# Classical phonons in small-polaron hopping: the first quantum correction, for holes in NiO

The classical formula for the nonadiabatic small-polaron mobility treats the lattice as a set of classical oscillators. This tutorial finds the two places where that assumption enters, derives the first correction when it is dropped, and evaluates it for a model of a hole polaron in NiO. The correction raises the mobility. It grows with the phonon energy and, for barriers above $\sqrt3\,kT/2$, also with the hopping barrier. The condition $kT>\hbar\omega/2$ is therefore not enough to judge the classical formula.

## The result and its premises

For a transfer integral $J$, a polaron binding energy $E_p$ and a lattice length $a$, the classical mobility is

$$
\mu_0=\frac{e a^2}{kT}\,\frac{J^2}{\hbar}\sqrt{\frac{\pi}{4E_a kT}}\;e^{-E_a/kT},\qquad E_a=\frac{E_p}{2}.
$$

The premises are these:

- Each site couples to its own oscillators, so the distortions of two sites do not overlap.
- The hopping rate is taken to second order in $J$. This is the nonadiabatic limit.
- Successive hops are uncorrelated, and the holes are dilute, so that $\mu=eD/kT$.
- The oscillators are classical. This is the assumption examined here.

The length $a$ follows from the hopping geometry. Let $\Gamma$ be the rate to one given neighbour. Uncorrelated hops over a distance $d$ to $z$ equivalent neighbours give $D=z d^2\Gamma/6$. On a simple cubic lattice, $z=6$ and $d=a$, so $D=a^2\Gamma$. The Ni sites of rock salt form a face-centred cubic lattice with $z=12$ and $d=a/\sqrt2$, where $a$ is now the cubic lattice constant. Again $D=a^2\Gamma$. The model takes the same $J$ for all twelve neighbours, whatever the magnetic order.

In both cases $\mu=ea^2\Gamma/kT$, and any correction to $\Gamma$ passes unchanged to the mobility.

## Where the assumption enters

Let the oscillators $q$ of a site have frequencies $\omega_q$ and dimensionless couplings $g_q$. A hole on site $i$ adds the energy

$$
\sum_q g_q\hbar\omega_q\,(b_{iq}+b_{iq}^\dagger),\qquad E_p=\sum_q g_q^2\hbar\omega_q .
$$

Hold the oscillator coordinates fixed and move the hole from site 1 to site 2. The energy changes by

$$
U=\sum_q g_q\hbar\omega_q\left[(b_{2q}+b_{2q}^\dagger)-(b_{1q}+b_{1q}^\dagger)\right].
$$

Before the hop, the oscillators of site 1 are displaced and those of site 2 are not. The mean of $U$ is then $2E_p=4E_a$. In a classical lattice each oscillator has the thermal energy $kT$, and $U$ has a Gaussian distribution with variance $4E_pkT=8E_akT$.

The golden rule with frozen coordinates allows a hop when $U=0$:

$$
\Gamma_0=\frac{2\pi J^2}{\hbar}\,\frac{1}{\sqrt{2\pi\cdot 8E_akT}}\exp\!\left[-\frac{(4E_a)^2}{2\cdot 8E_akT}\right]
=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{4E_akT}}\;e^{-E_a/kT}.
$$

Multiplication by $ea^2/kT$ gives $\mu_0$. The classical assumption has been used twice:

1. The **variance** of $U$ contains classical thermal motion, without zero-point motion.
2. The **condition** $U=0$ treats the coordinates as frozen during the hop.

Both steps have to be corrected together, as the derivation below shows.

## The rate with quantum oscillators

Introduce the dimensionless quantities

$$
x_q=\frac{\hbar\omega_q}{2kT},\qquad \varepsilon=\frac{E_a}{kT},\qquad p_q=\frac{g_q^2\hbar\omega_q}{E_p}.
$$

The weights $p_q$ add up to 1 and state how the binding energy is shared among the oscillators. Angle brackets denote averages with these weights. From the definitions, $2g_q^2=2\varepsilon p_q/x_q$.

A hop removes the displacement at one site and creates it at the other. The golden rule, written as a time integral over the thermal correlation function of these displacements, has the integrand

$$
\frac{J^2}{\hbar^2}\exp\Big\{-\sum_q 2g_q^2\big[(2n_q+1)-(n_q+1)e^{-i\omega_qt}-n_qe^{i\omega_qt}\big]\Big\},
$$

with $n_q=1/(e^{2x_q}-1)$. The two sites have equal polaron energies, so no further phase factor appears.

Now shift the time into the complex plane, $t=\tau-i\hbar/(2kT)$. The two oscillating terms acquire equal weights, because

$$
(n_q+1)e^{-x_q}=n_qe^{x_q}=\frac{1}{2\sinh x_q}.
$$

The exponent becomes real. Define

$$
C=2\varepsilon\left\langle\frac{\coth x}{x}\right\rangle,\qquad
F(\tau)=2\varepsilon\left\langle\frac{\cos\omega\tau}{x\sinh x}\right\rangle .
$$

The hopping rate is

$$
\Gamma=\frac{J^2}{\hbar^2}\,e^{-C}\int_{-\infty}^{\infty}\left[e^{F(\tau)}-1\right]d\tau .
$$

The subtracted 1 removes the transition that leaves all oscillators unchanged, which is not a phonon-assisted hop. The frequencies are taken to form a smooth, continuous spectrum that excludes zero and vanishes smoothly at its edges. Then $F(\tau)$ decays at long times and the integral exists.

## The first correction

The classical limit is $x_q\to0$ at fixed $\varepsilon$. In this limit $F(0)$ grows as $1/x^2$, and $F(\tau)$ has its largest value at $\tau=0$. The integral comes from the neighbourhood of that point. The subtracted 1 and the later, lower maxima contribute less than any power of $x$.

**Step 1: the height of the peak.** Since $\coth x-1/\sinh x=\tanh(x/2)$,

$$
C-F(0)=2\varepsilon\left\langle\frac{\tanh(x/2)}{x}\right\rangle
=\varepsilon-\frac{\varepsilon}{12}\langle x^2\rangle+\dots
$$

The first term is the classical barrier in units of $kT$. The second lowers the exponent.

**Step 2: the shape of the peak.** Use the dimensionless time $s=kT\tau/\hbar$, for which $\omega\tau=2xs$. To order $x^2$,

$$
F(\tau)-F(0)=-4\varepsilon s^2+\frac{2\varepsilon}{3}\langle x^2\rangle s^2+\frac{4\varepsilon}{3}\langle x^2\rangle s^4+\dots
$$

The first term is a Gaussian with $\int e^{-4\varepsilon s^2}ds=\sqrt{\pi/4\varepsilon}$. Its averages are $\overline{s^2}=1/(8\varepsilon)$ and $\overline{s^4}=3/(64\varepsilon^2)$. The two small terms therefore multiply the integral by

$$
1+\langle x^2\rangle\left(\frac1{12}+\frac1{16\varepsilon}\right).
$$

**Step 3: the sum.** The leading factors reproduce $\Gamma_0$. Collecting the terms of order $x^2$ gives

$$
\boxed{\;\frac{\mu}{\mu_0}=1+\kappa+\dots,\qquad
\kappa=\left(\frac{\hbar\bar\omega}{2kT}\right)^2\left[\frac{E_a}{12kT}+\frac1{12}+\frac{kT}{16E_a}\right]\;}
$$

where $\bar\omega=\sqrt{\langle\omega^2\rangle}$ is the root-mean-square frequency, weighted by the share of each oscillator in the binding energy. At this order no other detail of the phonon spectrum matters.

All three terms are positive, so the first correction raises the mobility. The first term comes from the lowered exponent, the second from the width of the peak and the third from its departure from a Gaussian. The first exceeds the second when $E_a>kT$.

### Why correcting the variance alone fails

Take a single frequency. A tempting repair keeps the condition $U=0$ and inserts the quantum variance of the oscillators. This replaces $kT$ in the variance by $kT\,x\coth x$, and the exponent becomes

$$
-\frac{\varepsilon\tanh x}{x}=-\varepsilon+\frac{\varepsilon x^2}{3}+\dots
$$

Its correction is four times the term $\varepsilon x^2/12$ found above.

The real-time exponent shows what is missing. Frozen coordinates correspond to keeping its terms up to $t^2$. At the point $\omega t=-ix$, the cubic term contributes $-\varepsilon x^2/3$, and the quartic term contributes $+\varepsilon x^2/12$ to this order. The sum of the three contributions is

$$
\varepsilon x^2\left(\frac13-\frac13+\frac1{12}\right)=\frac{\varepsilon x^2}{12}.
$$

The cubic term describes oscillator motion during the hop. It cancels the whole gain from the quantum variance, and the quartic term supplies the remainder.

## Size of the correction for a hole in NiO

The NiO model uses two compiled values:

- The cubic lattice constant is $a=$ 4.171 Å (Liu 2019).
- The infrared LO wavenumber of the main mode is 592 cm⁻¹ (AVS 60th International Symposium, 2013).

The model sets $\bar\omega$ equal to this LO frequency, which gives $\hbar\bar\omega=$ 73.4 meV. Both values are held fixed as the temperature changes. The binding energy $E_p=$ 0.6 eV and the transfer integral $J=$ 10 meV are assumed. The barrier is then $E_a=$ 0.30 eV. The mobilities and correction factors below are results of this model.

The ratio $\mu/\mu_0$ does not depend on $J$ or $a$. It depends on $E_a$, $\bar\omega$ and $T$.

### A check on the expansion

The first correction is a usable estimate when $\kappa$ is small. To test this, put all oscillators at one frequency and keep the central peak, $|\tau|<\pi/\bar\omega$. The later peaks are left out as a further premise, which stands for their suppression by a spread of frequencies. With $x=\hbar\bar\omega/2kT$ and $z=2\varepsilon/(x\sinh x)$, the integral over the central peak gives

$$
Q=\frac{\Gamma_{\text{peak}}}{\Gamma_0}=\frac{2\sqrt{\pi\varepsilon}}{x}\;
e^{\varepsilon-(2\varepsilon/x)\coth x}\left[I_0(z)-1\right],
$$

where $I_0$ is the modified Bessel function. $Q$ contains all orders in $x$ for the central peak.

Compared with the central-peak factor $Q$, the first-order factor $1+\kappa$ falls increasingly short as the temperature decreases, while the two nearly coincide at the high-temperature end. Both are plotted against temperature for the NiO model, with $E_a=$ 0.30 eV and $\hbar\bar\omega=$ 73.4 meV held fixed. At the vertical line, where $kT=\hbar\bar\omega/2$, both still lie well above the classical value of 1.

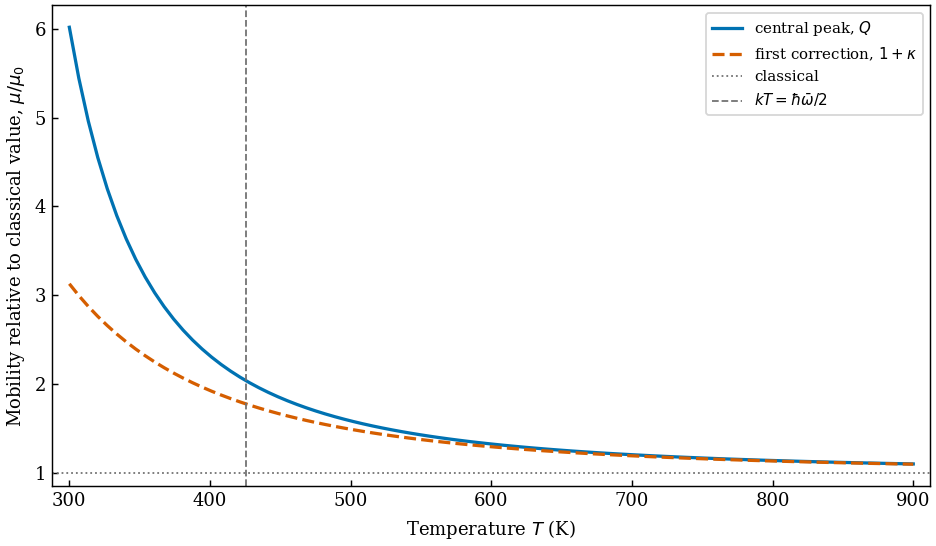

| $T$ (K) | $x$ | $\kappa$ | $1+\kappa$ | $Q$ |
|---:|---:|---:|---:|---:|
| 300 | 1.42 | 2.13 | 3.13 | 6.02 |
| 450 | 0.946 | 0.659 | 1.66 | 1.84 |
| 600 | 0.710 | 0.291 | 1.29 | 1.32 |
| 900 | 0.473 | 0.0945 | 1.09 | 1.10 |

**At 600 K** the first correction adds 29.1 percent to the classical mobility. The sum $1+\kappa$ lies 2.4 percent below $Q$. The barrier term supplies 83.7 percent of $\kappa$. The mobility changes from $\mu_0=$ 1.10 × 10⁻⁴ cm²/(V s) to 1.42 × 10⁻⁴ cm²/(V s).

**At 300 K** $\kappa$ exceeds 1, so the series cannot be cut after its first correction. The central peak gives the factor $Q=$ 6.02. With it, the mobility rises from $\mu_0=$ 9.39 × 10⁻⁷ cm²/(V s) to 5.65 × 10⁻⁶ cm²/(V s).

### A temperature criterion that includes the barrier

The condition $kT=\hbar\bar\omega/2$ corresponds to $T=$ 426 K in this model. At that temperature $x=1$, and the correction formula reduces to

$$
\kappa_{x=1}=\frac{E_a}{6\hbar\bar\omega}+\frac1{12}+\frac{\hbar\bar\omega}{32E_a}.
$$

For the NiO model this is 0.772. The minimum over all barriers lies at $E_a=\sqrt3\,\hbar\bar\omega/4$ and equals $1/12+1/(4\sqrt3)=$ 0.228. A larger barrier than this raises the correction, although the phonon energy and the temperature stay the same.

A direct criterion is to choose a tolerance and solve $\kappa(T)$ for the temperature. With a tolerance of 0.1, the NiO model gives $T=$ 881 K, which is 2.07 times the temperature set by $kT=\hbar\bar\omega/2$.

## Consequence for the activation energy

The classical formula makes $\ln(\mu T^{3/2})$ a straight line against $1/kT$, with slope $-E_a$. Let $E_s$ be the negative local slope when the correction is included. To first order $\ln(1+\kappa)=\kappa$, and differentiation at fixed $J$, $a$ and $\bar\omega$ gives

$$
E_s=E_a-\delta(E_a),\qquad
\delta(E)=(\hbar\bar\omega)^2\left[\frac{E}{16(kT)^2}+\frac1{24kT}+\frac1{64E}\right].
$$

The slope is smaller than the classical barrier. At 600 K the NiO model has $\delta=$ 42.4 meV, so $E_s=$ 258 meV. Reading this slope as $E_a$ and doubling it would underestimate $E_p$ by 84.8 meV.

### Worked problem

A made-up data set for the same phonon energy has the local slope $E_s=$ 250 meV at 600 K. Find the barrier and the binding energy to first order in the correction.

**Solution.** The difference between $E_a$ and $E_s$ is itself of first order. The argument of $\delta$ may therefore be replaced by $E_s$, which gives $E_a=E_s+\delta(E_s)$.

1. The shift is $\delta(E_s)=$ 36.2 meV.
2. The barrier is $E_a=$ 286 meV.
3. The binding energy is $E_p=2E_a=$ 572 meV.

## Procedure for a hopping-mobility model

1. Choose $\hbar\bar\omega$ and $E_a$, and calculate $\kappa$ at the lowest temperature of interest.
2. If $\kappa$ is below the chosen tolerance, use $\mu_0$.
3. If $\kappa$ is above the tolerance but still small compared with 1, use $\mu_0(1+\kappa)$, and correct fitted slopes with $\delta$.
4. If $\kappa$ is comparable with 1 or larger, evaluate the time integral for $\Gamma$ with the phonon spectrum of the model.

These steps keep the premises of local coupling, second order in $J$ and uncorrelated hops. They replace the classical-oscillator assumption alone.